Dear colleague,

The Thiele result for radicals in a hole assumes an inert floor. Here is what changes when the floor consumes them too.

**Where the assumption enters.** Take a cylinder of diameter $d$ and depth $L\gg d$, with $z$ measured from the mouth, where the radical concentration $n$ is held at $n_0$. I assume steady, one-dimensional Knudsen diffusion with $D=\bar v d/3$, where $\bar v$ is the mean thermal speed. Loss probabilities per collision are constant and small, and I take the flux striking each surface as $n\bar v/4$. With sidewall loss probability $s$ and wall area $4/d$ per unit volume, the balance is

$$Dn''=\frac{4}{d}\,\frac{s\bar v}{4}\,n .$$

Hence $n''=n/\lambda^2$, with decay length and Thiele modulus

$$\lambda=\frac{d}{\sqrt{3s}},\qquad \phi=\frac{L}{\lambda}=\frac{L}{d}\sqrt{3s}.$$

Neither involves the floor. Its inertness enters through the boundary condition $n'(L)=0$, which gives $n=n_0\cosh(\phi-z/\lambda)/\cosh\phi$ and the ratio of mean to mouth concentration $\eta_0=\tanh\phi/\phi$.

**Dropping it.** Give the floor a loss probability $s_f$. The diffusive flux must supply this loss, $-Dn'(L)=s_f\bar v\,n(L)/4$, or

$$-\lambda n'(L)=\beta\,n(L),\qquad \beta=\frac{s_f}{4}\sqrt{\frac{3}{s}} .$$

The solution and its average over depth are

$$\frac{n}{n_0}=\frac{\cosh(\phi-z/\lambda)+\beta\sinh(\phi-z/\lambda)}{\cosh\phi+\beta\sinh\phi},$$

$$\eta=\frac{\sinh\phi+\beta(\cosh\phi-1)}{\phi\,(\cosh\phi+\beta\sinh\phi)} .$$

Relative to the inert case, the floor concentration and the mean concentration fall by the fractions

$$\delta_f=\frac{\beta\tanh\phi}{1+\beta\tanh\phi},\qquad \delta_m=1-\frac{\eta}{\eta_0}=\frac{\delta_f}{1+\cosh\phi}.$$

For $\beta\ll1$ the first correction is therefore $\delta_f\simeq\beta\tanh\phi$ and

$$\eta\simeq\frac{\tanh\phi}{\phi}\left(1-\frac{\beta\tanh\phi}{1+\cosh\phi}\right).$$

This order overstates both drops by the factor $1+\beta\tanh\phi$. As the hole deepens, $\delta_m$ tends to zero while $\delta_f$ tends to $\beta/(1+\beta)$.

**Size in your contact.** Model the Cl atoms in your oxide contact with $d$ = 30 nm, $s$ = 0.01 and an assumed depth of 300 nm. Then $\lambda$ = 173 nm, $\phi$ = 1.73 and $\eta_0$ = 0.542. For two assumed values of $s_f$, the first equal to $s$, the model gives these drops:

| $s_f$ | $\beta$ | $\delta_m$, first order | $\delta_m$, full | $\delta_f$, first order | $\delta_f$, full |
|---|---|---|---|---|---|
| 0.01 | 0.0433 | 1.04 % | 0.998 % | 4.07 % | 3.91 % |
| 0.05 | 0.217 | 5.20 % | 4.32 % | 20.3 % | 16.9 % |

In both rows the fractional drop at the floor is 3.91 times that of the mean.

How much do these drops depend on the depth I assumed? The plot shows both against $L$, in full and to first order, for $s_f$ = 0.05 with $d$ = 30 nm and $s$ = 0.01 held fixed. The drop in the mean peaks near $L=\lambda$ and then fades, while the drop at the floor levels off at $\beta/(1+\beta)$ = 17.8 %, which the first order overstates as 21.7 %.

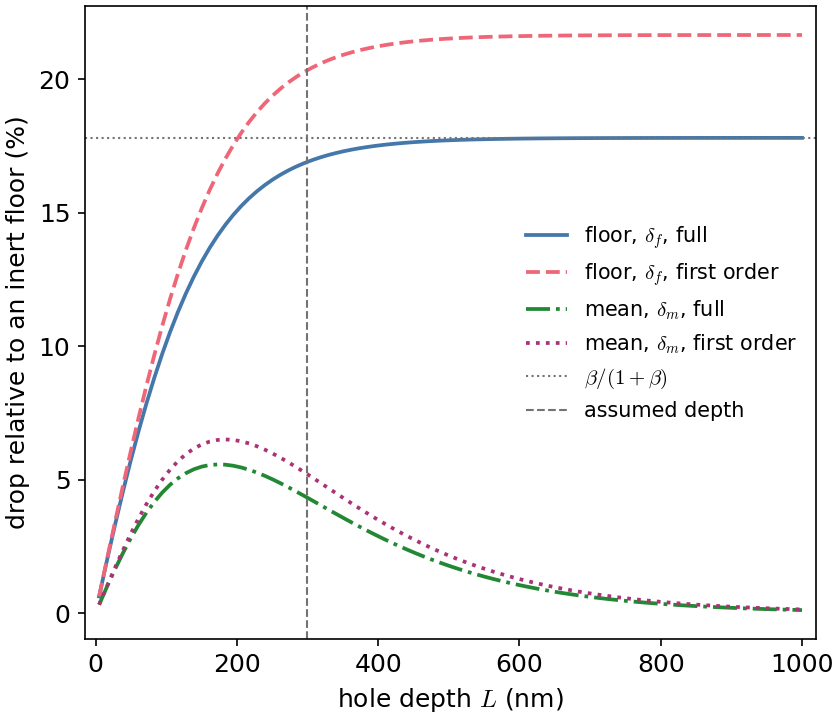

**If you infer $s$ from the floor concentration.** Reading $n(L)/n_0$ as $1/\cosh\phi_a$ gives an apparent modulus with $\cosh\phi_a=\cosh\phi+\beta\sinh\phi$, so $\phi_a\simeq\phi+\beta$. Since $s\propto\phi^2$, the apparent loss probability $s_a$ obeys, to first order,

$$\frac{s_a}{s}-1\simeq\frac{2\beta}{\phi}=\frac{s_f\,d}{2sL}.$$

For the two model floors you would overestimate $s$ by 5.0 % and 25.0 % at this order, or by 4.9 % and 23.8 % without the expansion.

Best regards